# Anderson mixing as a multisecant Broyden update

**Lecturer:** A self-consistency cycle takes an input vector $x\in\mathbb R^N$ to an output $g(x)$. The residual is $F(x)=g(x)-x$, and we seek $F=0$. Simple mixing is $x_{n+1}=x_n+\beta F_n$ with $F_n=F(x_n)$. A quasi-Newton step is $x_{n+1}=x_n-GF_n$, where $G$ stands in for the inverse Jacobian of $F$. Simple mixing is therefore the choice $G=-\beta I$.

Collect the last $m$ differences as columns:

$$\Delta X=(x_{j+1}-x_j),\qquad \Delta F=(F_{j+1}-F_j),\qquad j=n-m,\dots,n-1 .$$

The claim is that Anderson mixing is the quasi-Newton step with

$$G=-\beta I+(\Delta X+\beta\,\Delta F)(\Delta F^T\Delta F)^{-1}\Delta F^T, \tag{1}$$

and that this $G$ is the matrix nearest to $-\beta I$, in the Frobenius norm $\|M\|^2=\mathrm{tr}\,M^TM$, among all matrices with $G\,\Delta F=\Delta X$. I take the columns of $\Delta F$ to be linearly independent.

**Student:** Why does that deserve the name Broyden?

**Lecturer:** Broyden's second method changes an approximate inverse Jacobian as little as possible, in that norm, so that it satisfies the newest secant condition $G(F_n-F_{n-1})=x_n-x_{n-1}$. "Multisecant" means that $m$ such conditions are imposed together.

**Student:** I want a system on which a wrong sign would show.

**Lecturer:** Take the site charges of a linear H$_4$ chain in a mean-field model: one orbital per atom, four electrons, energies in units of the hopping amplitude. The unknown $x_i=1-n_i$ is the charge of site $i$ in units of $e$, with $n_i$ its electron number. The one-electron matrix has $-1$ between neighbours and the diagonal

$$h_{ii}(x)=V\delta_{i1}-\tfrac12Ux_i .$$

The second term is the mean-field repulsion $Un_i/2$ without its constant $U/2$, which shifts all levels equally. If $P$ projects onto the two lowest eigenvectors of $h(x)$, then $g_i(x)=1-2P_{ii}$. The assumed parameters are $U$ = 2, $V$ = 0.4 and $\beta$ = 0.3. The potential $V$ on the first atom breaks the mirror symmetry of the chain.

## First derivation: least squares and orthogonality

**Student:** Start from what Anderson mixing does, not from the answer.

**Lecturer:** It looks for the combination of past residuals with the smallest Euclidean norm:

$$\gamma=\arg\min_{\gamma'}|F_n-\Delta F\,\gamma'|^2 . \tag{2}$$

It applies the same combination to the inputs, and then takes a simple mixing step from there:

$$x_{n+1}=(x_n-\Delta X\,\gamma)+\beta(F_n-\Delta F\,\gamma). \tag{3}$$

**Student:** Pulay mixing is written differently. It minimises $|\sum_i c_iF_i|$ with $\sum_i c_i=1$ and sets $x_{n+1}=\sum_i c_i(x_i+\beta F_i)$.

**Lecturer:** Expand $F_n-\Delta F\gamma$ for $m=2$, $n=2$:

$$F_2-\gamma_1(F_1-F_0)-\gamma_2(F_2-F_1)=\gamma_1F_0+(\gamma_2-\gamma_1)F_1+(1-\gamma_2)F_2 .$$

The coefficients sum to 1. Conversely, given $c_0+c_1+c_2=1$, we recover $\gamma_1=c_0$ and $\gamma_2=c_0+c_1$. For general $m$ the $\gamma$'s are the partial sums of the $c$'s in the same way. Both minimisations thus run over the same set of vectors, and since the inputs are combined with the same coefficients, the steps coincide.

**Student:** Fine. Now get the matrix.

**Lecturer:** Setting the gradient of (2) to zero gives $\Delta F^T(F_n-\Delta F\gamma)=0$. Independent columns make $\Delta F^T\Delta F$ invertible, so

$$\gamma=(\Delta F^T\Delta F)^{-1}\Delta F^TF_n .$$

Put this into (3) and collect the terms in $\gamma$:

$$x_{n+1}=x_n+\beta F_n-(\Delta X+\beta\Delta F)\gamma
=x_n-\big[-\beta I+(\Delta X+\beta\Delta F)(\Delta F^T\Delta F)^{-1}\Delta F^T\big]F_n .$$

The bracket is (1).

**Student:** You read a matrix off one vector equation. Many matrices send $F_n$ to the same vector.

**Lecturer:** They do, so (1) has to be identified by a property that does not refer to $F_n$. First, multiply it by $\Delta F$:

$$G\,\Delta F=-\beta\Delta F+\Delta X+\beta\Delta F=\Delta X .$$

All $m$ secant conditions hold. Second, let $G'$ be any other matrix with $G'\Delta F=\Delta X$, and write

$$G'+\beta I=(G+\beta I)+(G'-G),\qquad (G'-G)\Delta F=0 .$$

With $Y=\Delta X+\beta\Delta F$ and $A=\Delta F^T\Delta F$, we have $G+\beta I=YA^{-1}\Delta F^T$. The cross term in the squared norm is twice

$$\mathrm{tr}\big[(G+\beta I)^T(G'-G)\big]=\mathrm{tr}\big[\Delta F\,A^{-1}Y^T(G'-G)\big]=\mathrm{tr}\big[A^{-1}Y^T(G'-G)\Delta F\big]=0 .$$

Hence

$$\|G'+\beta I\|^2=\|G+\beta I\|^2+\|G'-G\|^2 . \tag{4}$$

The right side exceeds $\|G+\beta I\|^2$ unless $G'=G$. So (1) is the unique nearest matrix, and the first derivation is complete.

**Student:** Show me the chain.

**Lecturer:** Start at $x_0=0$, make two simple mixing steps, and use the two differences for the third step. The least-squares coefficients are $\gamma_1$ = 0.605 and $\gamma_2$ = −2.18. In Pulay's form they are $c_0$ = 0.605, $c_1$ = −2.79 and $c_2$ = 3.18.

| Site | $x_2$ | $F_2$ | $x_3$, Anderson | $x_3$, simple |
|---|---|---|---|---|
| 1 | 0.1034 | 0.0433 | 0.1262 | 0.1164 |
| 2 | -0.0654 | -0.0244 | -0.0773 | -0.0727 |
| 3 | 0.0028 | -0.0103 | -0.0056 | -0.0002 |
| 4 | -0.0408 | -0.0087 | -0.0433 | -0.0434 |

A new evaluation of $F$ at the two candidates gives the norm 0.00262 after the Anderson step and 0.0227 after the simple one. In this model the Anderson step leaves the smaller residual.

## Second derivation: a weighted functional and its limit

**Student:** Your first route needed the Anderson formula to find $G$. Could someone who had never seen (2) arrive there?

**Lecturer:** Yes. Start from a compromise of the kind Johnson used. Penalise the distance from $-\beta I$ with a weight $w_0>0$, and each violated secant condition with a weight $w_k>0$:

$$\mathcal J(G)=w_0^2\|G+\beta I\|^2+\sum_{k=1}^m w_k^2\,|G\,\Delta F_k-\Delta X_k|^2 , \tag{5}$$

where $\Delta F_k$ and $\Delta X_k$ are the $k$th columns. Let $W=\mathrm{diag}(w_1,\dots,w_m)$ and $D=G+\beta I$. Since $G\Delta F-\Delta X=D\Delta F-Y$, with $Y=\Delta X+\beta\Delta F$ as before,

$$\mathcal J=w_0^2\|D\|^2+\|(D\,\Delta F-Y)W\|^2 .$$

This is a strictly convex quadratic in $D$, so its stationary point is its unique minimum:

$$w_0^2D+(D\,\Delta F-Y)W^2\Delta F^T=0
\;\Rightarrow\;
D=YW^2\Delta F^T\,(w_0^2I+\Delta F\,W^2\Delta F^T)^{-1}.$$

**Student:** That inverts an $N\times N$ matrix, and the weights are all over it.

**Lecturer:** Move the inverse to the small space. With $A=\Delta F^T\Delta F$,

$$(A+w_0^2W^{-2})\,W^2\Delta F^T=\Delta F^T(w_0^2I+\Delta F\,W^2\Delta F^T),$$

because both sides equal $\Delta F^T\Delta F\,W^2\Delta F^T+w_0^2\Delta F^T$. Multiply by the two inverses, one from each side, and the minimiser becomes

$$G_w=-\beta I+Y\,(A+w_0^2W^{-2})^{-1}\Delta F^T . \tag{6}$$

The weights enter through the ratios $w_0^2/w_k^2$. At fixed $w_k$, let $w_0\to0$. The ratios vanish, $A$ is invertible, and $G_w$ tends to (1). The weights have cancelled.

**Student:** You have a limit. I still don't see that it is the nearest matrix, and you may not borrow (4).

**Lecturer:** I can use the functional itself. Independent columns of $\Delta F$ can be extended to a basis, so some matrix $G'$ maps them to the columns of $\Delta X$. For any such $G'$ the secant terms in (5) vanish, and minimality gives

$$\mathcal J(G_w)\le\mathcal J(G')=w_0^2\|G'+\beta I\|^2 .$$

Both parts of $\mathcal J(G_w)$ are non-negative, so each obeys the bound separately:

$$\|G_w+\beta I\|\le\|G'+\beta I\|,\qquad
\sum_kw_k^2|G_w\Delta F_k-\Delta X_k|^2\le w_0^2\|G'+\beta I\|^2 .$$

As $w_0\to0$, the second bound shows that the limit satisfies every secant condition. The first shows that no matrix which satisfies them lies nearer to $-\beta I$.

**Student:** Could there be a tie?

**Lecturer:** If two different matrices satisfied the conditions at the same smallest distance, their midpoint would satisfy them too. By the parallelogram law it would lie strictly nearer, which is a contradiction. The nearest matrix is unique.

**Student:** Now where does Anderson's least-squares problem come from?

**Lecturer:** Apply (6) to the residual and define $\gamma_w=(A+w_0^2W^{-2})^{-1}\Delta F^TF_n$. This vector minimises

$$\phi_w(\gamma')=|F_n-\Delta F\,\gamma'|^2+w_0^2\sum_k\frac{\gamma_k'^2}{w_k^2}, \tag{7}$$

because $\phi_w$ is strictly convex and its gradient vanishes when $(A+w_0^2W^{-2})\gamma'=\Delta F^TF_n$. So at finite $w_0$ the step is a least-squares fit with a penalty on large coefficients. For every fixed $\gamma'$ we have $\phi_w(\gamma_w)\le\phi_w(\gamma')$. Let $w_0\to0$, with $\gamma_w\to\gamma$:

$$|F_n-\Delta F\,\gamma|\le|F_n-\Delta F\,\gamma'| .$$

That is (2). The step follows from the limit of (6):

$$x_n-GF_n=x_n+\beta F_n-Y\gamma=(x_n-\Delta X\gamma)+\beta(F_n-\Delta F\gamma),$$

which is (3). The Anderson step has come out of the secant functional.

**Student:** I'd like to see the weights cancel in numbers.

**Lecturer:** Keep the H$_4$ history and compute the distance between the step from (6) and the Anderson step, once with equal weights and once with the newer difference weighted more heavily.

| $w_0$ | distance, $w$ = (1, 1) | distance, $w$ = (1, 5) |
|---|---|---|
| 0.0001 | 7.41 × 10⁻⁷ | 9.89 × 10⁻⁸ |
| 0.00001 | 7.41 × 10⁻⁹ | 9.89 × 10⁻¹⁰ |

Expanding the inverse in (6) to first order explains the trend:

$$(A+w_0^2W^{-2})^{-1}=A^{-1}-w_0^2A^{-1}W^{-2}A^{-1}+O(w_0^4).$$

The distance therefore falls as $w_0^2$, a factor of 100 between the rows. The weights set its prefactor, while the limit is common to both columns.

The distance between the step from (6) and the Anderson step is plotted against $w_0$ for $w$ = (1, 1) and $w$ = (1, 5), with the H$_4$ history held fixed at $U$ = 2, $V$ = 0.4 and $\beta$ = 0.3. At small $w_0$ the two curves are parallel straight lines, the common power law with different prefactors. At large $w_0$ both level off at the marked distance of the simple mixing step, so the weight $w_0$ leads from simple mixing to Anderson mixing as it decreases.

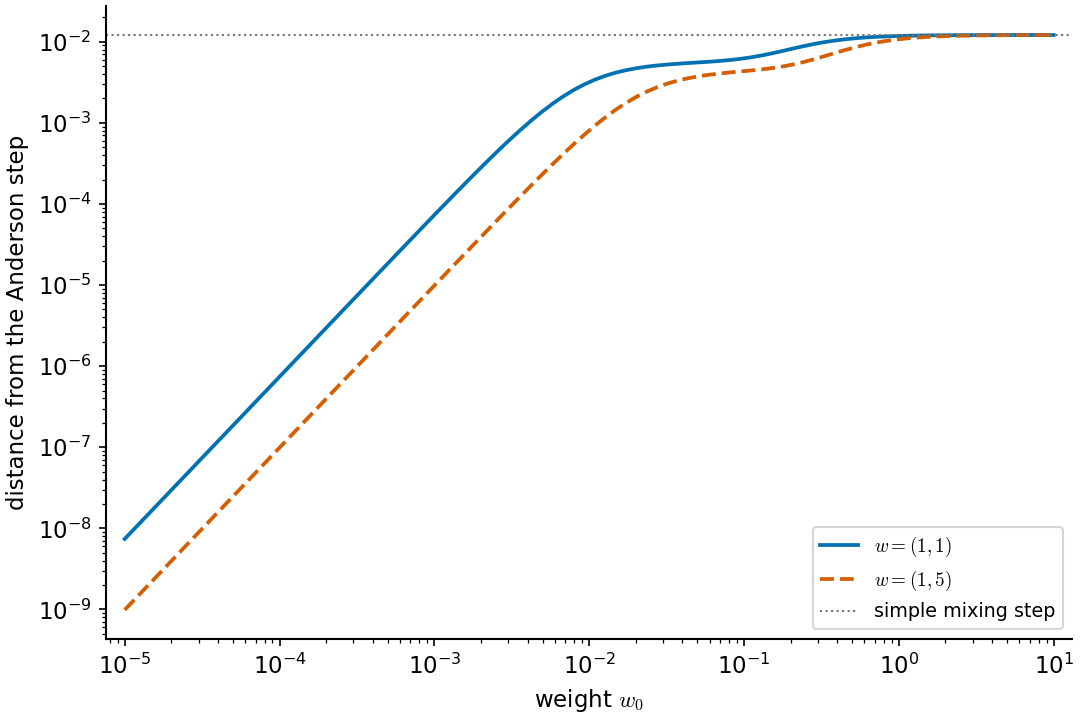

## Two objections

**Student:** Johnson's functional measures the change from the previous matrix, not from $-\beta I$. Doesn't that spoil the identification?

**Lecturer:** Not while the history grows. Suppose the previous matrix is $B=-\beta I+Y_oA_o^{-1}\Delta F_o^T$, of the form (1) with the same $\beta$, where the columns of $\Delta F_o$ are among those of $\Delta F$. Replacing $-\beta I$ by $B$ in (5), the same minimisation and limit give

$$G=B+(\Delta X-B\,\Delta F)A^{-1}\Delta F^T=B(I-\Pi)+\Delta X\,A^{-1}\Delta F^T,\qquad \Pi=\Delta F\,A^{-1}\Delta F^T .$$

$\Pi$ projects orthogonally onto the span of the columns of $\Delta F$, which contains those of $\Delta F_o$. Hence $\Delta F_o^T(I-\Pi)=0$ and $B(I-\Pi)=-\beta(I-\Pi)$. Insert this:

$$G=-\beta I+(\beta\Delta F+\Delta X)A^{-1}\Delta F^T .$$

This is (1) again. The argument used that no old column was dropped.

**Student:** Then ordinary Broyden second, one secant at a time, must give the same matrix.

**Lecturer:** No. Write $\delta x,\delta f$ for the newest differences and $\delta x_o,\delta f_o$ for an older pair with $B\,\delta f_o=\delta x_o$. The single-secant update is

$$G_1=B+\frac{(\delta x-B\,\delta f)\,\delta f^T}{\delta f^T\delta f},
\qquad
G_1\delta f_o-\delta x_o=(\delta x-B\,\delta f)\,\frac{\delta f^T\delta f_o}{\delta f^T\delta f}.$$

The old condition survives if $\delta f$ is orthogonal to $\delta f_o$, or if $B$ already satisfied the new condition. In the chain neither holds: after the second update the first secant condition is violated by 7.21 percent of $|\delta x_o|$. The multisecant matrix (1) satisfies both conditions.

## What each route assumes

**Student:** So which assumptions does each proof rest on?

**Lecturer:** Both use real vectors, the Euclidean norm for residuals with the matching Frobenius norm for matrices, linearly independent columns of $\Delta F$, and one $\beta$ in both the reference matrix and the step. Neither uses linearity of $F$, symmetry of its Jacobian, or a particular origin of the stored inputs.

The first route assumes the Anderson prescription (2) and (3). It needs independent columns to solve for $\gamma$. The minimum property then follows from orthogonality, with no weights and no limit.

The second route assumes the functional (5), positive weights, and the limit $w_0\to0$ at fixed $w_k$. For $w_0>0$, formula (6) holds even with dependent columns, since $A+w_0^2W^{-2}$ is positive definite. Independence enters when the limit is taken and when a matrix $G'$ is required to exist.

**Student:** What breaks if the columns are dependent?

**Lecturer:** Then $\Delta F\,v=0$ for some $v\ne0$. The secant conditions demand $\Delta X\,v=G\,\Delta F\,v=0$. If $\Delta X\,v\ne0$, no matrix satisfies them.

**Student:** Can that happen for four site charges?

**Lecturer:** It must, if $m$ exceeds 3. The trace of $P$ is 2, so the outputs $g_i=1-2P_{ii}$ sum to zero. Starting from $x_0=0$, every mixed input is a combination of earlier inputs and outputs and also sums to zero. All residual differences then lie in a three-dimensional space, which holds at most three independent columns. Our history of two differences passes the test: $\det A$ divided by the product of its diagonal elements, the squared sine of the angle between the columns, is 0.0160, which is not zero.